\section*{How does a cavity mode dress the hopping and the superexchange of a Hubbard dimer?}

\textbf{Question.} I am modelling H$_2$ as a two-site Hubbard model and coupling it to one cavity mode through the Peierls factor $e^{ig(a+a^\dagger)}$. What is the hopping amplitude when the mode holds $n$ photons, and how does the Bessel function of a classical periodic drive come out of it? In an empty cavity, can I get the singlet--triplet splitting by putting the dressed hopping into $4t^2/U$? And can the vacuum field make the splitting larger?

\bigskip

\textbf{Answer.} The hopping that conserves the photon number is a Laguerre polynomial in $g^2$ times a Gaussian, and it tends to the Bessel function for many weakly coupled photons. To second order in $t$, putting its vacuum value into $4t^2/U$ underestimates the splitting, because a virtual hop can also create photons. With those processes included, the vacuum splitting still lies below its value without the cavity. Here is the derivation.

\subsection*{Premises}

\begin{enumerate}
\item Two electrons occupy two sites a distance $d$ apart, with one orbital per site. The hopping $t>0$ and the on-site repulsion $U>0$ are held fixed when the coupling to the cavity is changed.
\item There is one lossless mode of frequency $\omega>0$ and volume $V$, with $[a,a^\dagger]=1$ and Fock states $|n\rangle$. Its vector potential $A_0(a+a^\dagger)$ is uniform over the bond and is counted positive from site 1 to site 2. The zero-point energy is dropped.
\item The field enters through the Peierls phase. An electron of charge $-q$ that hops from site 2 to site 1 acquires the unitary factor
\begin{equation}
D=e^{ig(a+a^\dagger)},\qquad g=\frac{qdA_0}{\hbar},\qquad A_0=\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}},
\label{eq:peierls}
\end{equation}
in SI units. The reverse hop acquires $D^\dagger$.
\end{enumerate}

With fermion operators $c_{i\sigma}$, occupations $N_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $K=\sum_\sigma c^\dagger_{1\sigma}c_{2\sigma}$, the Hamiltonian is
\begin{equation}
H=\hbar\omega\,a^\dagger a+U\sum_{i=1}^{2}N_{i\uparrow}N_{i\downarrow}+T,\qquad T=-t\,(DK+D^\dagger K^\dagger).
\label{eq:H}
\end{equation}
It conserves the total spin. I define the exchange as $J=E_{\mathrm T}-E_{\mathrm S}$, the lowest triplet energy minus the lowest singlet energy, so that $J>0$ is antiferromagnetic. The symbol $J_0$ is reserved for the Bessel function.

\subsection*{Step 1: hopping at fixed photon number}

The operators $X=iga^\dagger$ and $Y=iga$ have the commutator $[X,Y]=g^2$. This is a number, so the Baker--Campbell--Hausdorff formula $e^{X+Y}=e^Xe^Ye^{-[X,Y]/2}$ applies and gives
\begin{equation}
D=e^{-g^2/2}\,e^{iga^\dagger}e^{iga}.
\label{eq:normal}
\end{equation}
Expand both exponentials in $\langle n|D|n\rangle$. Fock states are orthogonal, so a term survives if it contains the same power $k$ of $a$ and $a^\dagger$. Using $\langle n|a^{\dagger k}a^k|n\rangle=n!/(n-k)!$ for $k\le n$, and zero for $k>n$,
\begin{equation}
\langle n|D|n\rangle=e^{-g^2/2}\sum_{k=0}^{n}\frac{(-g^2)^k}{(k!)^2}\,\frac{n!}{(n-k)!}.
\label{eq:series}
\end{equation}
The sum is the Laguerre polynomial $L_n(g^2)=\sum_{k=0}^n\binom{n}{k}(-g^2)^k/k!$. It is real, so $D^\dagger$ has the same diagonal element. The block of $T$ within the $n$-photon sector is therefore $-t_n(K+K^\dagger)$, with
\begin{equation}
\boxed{\,t_n=t\,e^{-g^2/2}L_n(g^2)\,}
\label{eq:tn}
\end{equation}
for any $g$ and $n$. In the vacuum $L_0=1$, and $t_0=t\,e^{-g^2/2}$.

\subsection*{Step 2: the classical Floquet limit}

Hold $x=g\sqrt n$ fixed and substitute $g^2=x^2/n$ in \eqref{eq:series}:
\begin{equation}
\frac{t_n}{t}=e^{-x^2/(2n)}\sum_{k=0}^{n}\frac{(-x^2)^k}{(k!)^2}\prod_{j=0}^{k-1}\Bigl(1-\frac jn\Bigr).
\end{equation}
Each product lies between 0 and 1 and tends to 1 as $n\to\infty$ at fixed $k$. The terms are thus bounded in magnitude by $x^{2k}/(k!)^2$, whose sum converges, and dominated convergence allows the limit to be taken term by term. The prefactor tends to 1, so
\begin{equation}
\lim_{n\to\infty}\frac{t_n}{t}=\sum_{k=0}^{\infty}\frac{(-x^2)^k}{(k!)^2}=J_0(2x),\qquad x=g\sqrt n\ \text{fixed}.
\label{eq:bessel}
\end{equation}

To identify the argument, take a freely evolving coherent state of amplitude $\sqrt n$. At time $\tau$ it has $g\langle a+a^\dagger\rangle=2x\cos\omega\tau$. Use this number as a classical Peierls phase and average over one period. Odd powers of the cosine average to zero and $\cos^{2k}\theta$ averages to $(2k)!/[4^k(k!)^2]$, which gives
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}e^{2ix\cos\theta}\,d\theta=\sum_{k=0}^{\infty}\frac{(-x^2)^k}{(k!)^2}=J_0(2x).
\end{equation}
The limit \eqref{eq:bessel} is therefore the period-averaged hopping of a classical drive with phase amplitude $2g\sqrt n$.

\subsection*{Step 3: the two-electron states}

The six electronic states consist of three triplets and three singlets. Each triplet has one electron per site. A hop would produce a doubly occupied site, which is a singlet, so spin conservation requires $K$ and $K^\dagger$ to annihilate the triplets. Their energies are $n\hbar\omega$, and $E_{\mathrm T}=0$.

With $|\emptyset\rangle$ the state without electrons, choose the singlets as
\begin{equation}
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}\,|\emptyset\rangle,\qquad |d_i\rangle=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|\emptyset\rangle .
\end{equation}
The operator $K$ replaces a site label 2 by 1. Acting on $|S\rangle$ it produces two terms that add after anticommutation, so $K|S\rangle=\sqrt2\,|d_1\rangle$. Likewise $K^\dagger|S\rangle=\sqrt2\,|d_2\rangle$. A single hop does not connect $|d_1\rangle$ with $|d_2\rangle$. In the basis $(S,d_1,d_2)$ the singlet Hamiltonian is then
\begin{equation}
H=\hbar\omega\,a^\dagger a+M,\qquad
M=\begin{pmatrix}0&-\sqrt2\,tD^\dagger&-\sqrt2\,tD\\-\sqrt2\,tD&U&0\\-\sqrt2\,tD^\dagger&0&U\end{pmatrix}.
\label{eq:M}
\end{equation}

Let $M_0$ be this matrix with $D$ replaced by 1. Multiplying out shows that $M=WM_0W^\dagger$ with the unitary $W=\mathrm{diag}(1,D,D^\dagger)$, so $M$ and $M_0$ have the same spectrum. The characteristic polynomial of $M_0$ is $(E-U)(E^2-UE-4t^2)$, with roots
\begin{equation}
E=U,\qquad E_\pm=\tfrac12\Bigl(U\pm\sqrt{U^2+16t^2}\Bigr).
\label{eq:roots}
\end{equation}
Setting $U=0$ in these roots shows that $T$ has the operator norm $2t$.

\subsection*{Step 4: exchange in the vacuum}

Treat $T$ as the perturbation, keeping all orders in $g$. The unperturbed singlet states are $|S,l\rangle$ at energy $l\hbar\omega$ and $|d_i,l\rangle$ at energy $U+l\hbar\omega$, where $l$ counts photons. The lowest, $|S,0\rangle$, is nondegenerate within the singlet sector and lies a distance $\min(U,\hbar\omega)$ below the rest. By Kato's theorem, the Rayleigh--Schr\"odinger series of such a level converges if the norm of the perturbation is less than half that distance. A sufficient condition is thus
\begin{equation}
t<\tfrac14\min(U,\hbar\omega).
\label{eq:range}
\end{equation}
Reversing the signs of both $|d_i\rangle$ turns $t$ into $-t$, so the odd orders vanish.

For the second order, apply \eqref{eq:normal} to the vacuum. Since $e^{iga}|0\rangle=|0\rangle$ and $a^{\dagger l}|0\rangle=\sqrt{l!}\,|l\rangle$,
\begin{equation}
\langle l|D|0\rangle=e^{-g^2/2}\frac{(ig)^l}{\sqrt{l!}},\qquad p_l\equiv|\langle l|D|0\rangle|^2=e^{-g^2}\frac{g^{2l}}{l!}.
\label{eq:poisson}
\end{equation}
The $p_l$ form a Poisson distribution, with $\sum_lp_l=1$ and $\sum_l l\,p_l=g^2$. Replacing $D$ by $D^\dagger$ reverses the sign of $g$ and leaves $p_l$ unchanged. Hence $|\langle d_i,l|T|S,0\rangle|^2=2t^2p_l$ for either site, and the second-order shift is
\begin{equation}
E_{\mathrm S}^{(2)}=-\sum_{i=1}^{2}\sum_{l=0}^{\infty}\frac{2t^2p_l}{U+l\hbar\omega}.
\end{equation}
With $E_{\mathrm T}=0$ this gives $J=J^{(2)}+O(t^4)$, where
\begin{equation}
\boxed{\,J^{(2)}=4t^2e^{-g^2}\sum_{l=0}^{\infty}\frac{g^{2l}}{l!\,(U+l\hbar\omega)}\,}
\label{eq:J}
\end{equation}
Term $l$ describes a hop that creates a doubly occupied site and $l$ photons, followed by a return hop that absorbs them.

\subsection*{Step 5: bounds on the second-order exchange}

Take $g\neq0$, so that every $p_l$ is positive. The $l=0$ term of \eqref{eq:J} is $4t_0^2/U$, the result of the substitution you propose. It omits the positive terms with $l\ge1$ and is therefore smaller than $J^{(2)}$. For an upper bound, use $\sum_lp_l=1$ to write
\begin{equation}
\frac{4t^2}{U}-J^{(2)}=\frac{4t^2}{U}\sum_{l=1}^{\infty}p_l\,\frac{l\hbar\omega}{U+l\hbar\omega}>0 .
\end{equation}
The field leaves the total weight of the virtual hops unchanged and moves part of it to higher intermediate energies. Together,
\begin{equation}
\frac{4t^2}{U}\,e^{-g^2}<J^{(2)}<\frac{4t^2}{U}.
\label{eq:bounds}
\end{equation}
At weak coupling, $p_0=1-g^2+O(g^4)$ and $p_1=g^2+O(g^4)$, while the remaining weights sum to $O(g^4)$. Therefore
\begin{equation}
J^{(2)}=\frac{4t^2}{U}\Bigl[1-g^2\frac{\hbar\omega}{U+\hbar\omega}+O(g^4)\Bigr].
\end{equation}
The substitution would give $1-g^2$ in the bracket, overstating the leading reduction by the factor $1+U/\hbar\omega$.

\subsection*{Step 6: the upper bound to all orders}

The upper bound does not need condition \eqref{eq:range}. In \eqref{eq:M} the photon energy is a nonnegative operator, and $M\ge E_-$ by \eqref{eq:roots}. It follows that $E_{\mathrm S}\ge E_-$.

Equality would require a state that minimizes both terms at once. The lowest eigenvector of $M_0$ has the form $(u,v,v)$, with $u$ and $v$ nonzero for $t>0$. The states that minimize $M=WM_0W^\dagger$ are then $(u|\phi\rangle,\,vD|\phi\rangle,\,vD^\dagger|\phi\rangle)$, with any photon state $|\phi\rangle$. For zero photon energy, both $|\phi\rangle$ and $D|\phi\rangle$ must be proportional to $|0\rangle$. This contradicts $p_1>0$. For $g\ne0$ we thus have $E_{\mathrm S}>E_-$, that is,
\begin{equation}
J<\tfrac12\Bigl(\sqrt{U^2+16t^2}-U\Bigr)<\frac{4t^2}{U}.
\label{eq:all}
\end{equation}
The last inequality follows from $U^2+16t^2<(U+8t^2/U)^2$. The middle expression is the splitting at $g=0$. Under premises 1--3, the vacuum field lowers the splitting for every positive $t$, $U$ and $\omega$ and every nonzero $g$.

\subsection*{Numerical illustration: a two-site model of H$_2$}

For a model of a stretched H$_2$ molecule, assume $t=0.5$ eV, $U=10$ eV and $d=0.2$ nm. For the mode, assume $\hbar\omega=3$ eV and $g=0.3$, which by \eqref{eq:peierls} corresponds to $V=1.34$ nm$^3$. All results below belong to this model. Condition \eqref{eq:range} holds, since its right side is 0.75 eV.

Equation \eqref{eq:tn} gives a vacuum hopping $t_0=0.478$ eV. The uncoupled second-order exchange is $4t^2/U=100.00$ meV. The terms $l=0,1,2$ of \eqref{eq:J} contribute 91.39, 6.33 and 0.23 meV, and the whole sum is
\begin{equation}
J^{(2)}=97.96\ \text{meV},
\end{equation}
between the bounds \eqref{eq:bounds}. The cavity reduces the second-order exchange by 2.04\%, whereas the substitution $4t_0^2/U$ would give a reduction of 8.61\%.

To include higher orders in $t$, diagonalize \eqref{eq:M} numerically with $a$ restricted to the lowest 12 Fock states. This gives $J=97.03$ meV, compared with $-E_-=99.02$ meV at $g=0$. The splitting falls by 2.01\%, in accord with \eqref{eq:all}.

The splitting falls as the coupling grows, but much more slowly than the substitution $4t_0^2/U$ predicts, because the virtual hops that create photons carry more and more of the weight. The curves show the three results against $g$ at fixed $t=0.5$ eV, $U=10$ eV and $\hbar\omega=3$ eV. The second-order sum $J^{(2)}$ stays close to the numerical $J$ over the whole range, and neither rises above $4t^2/U$.

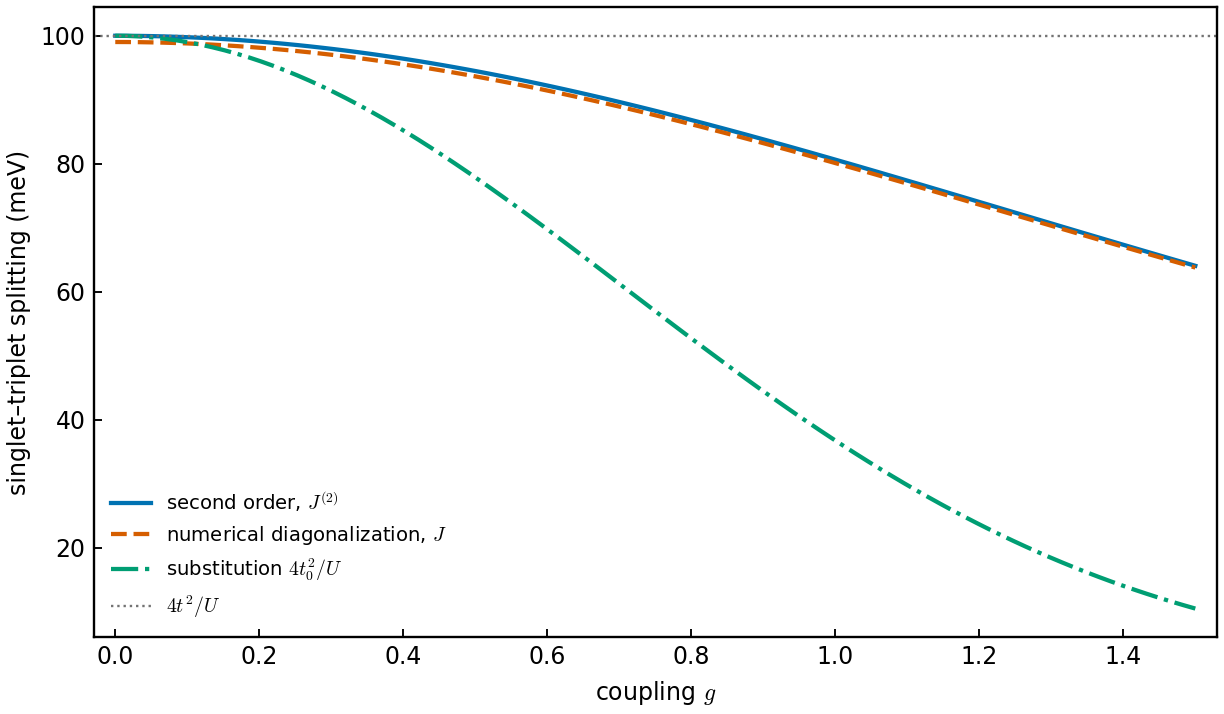

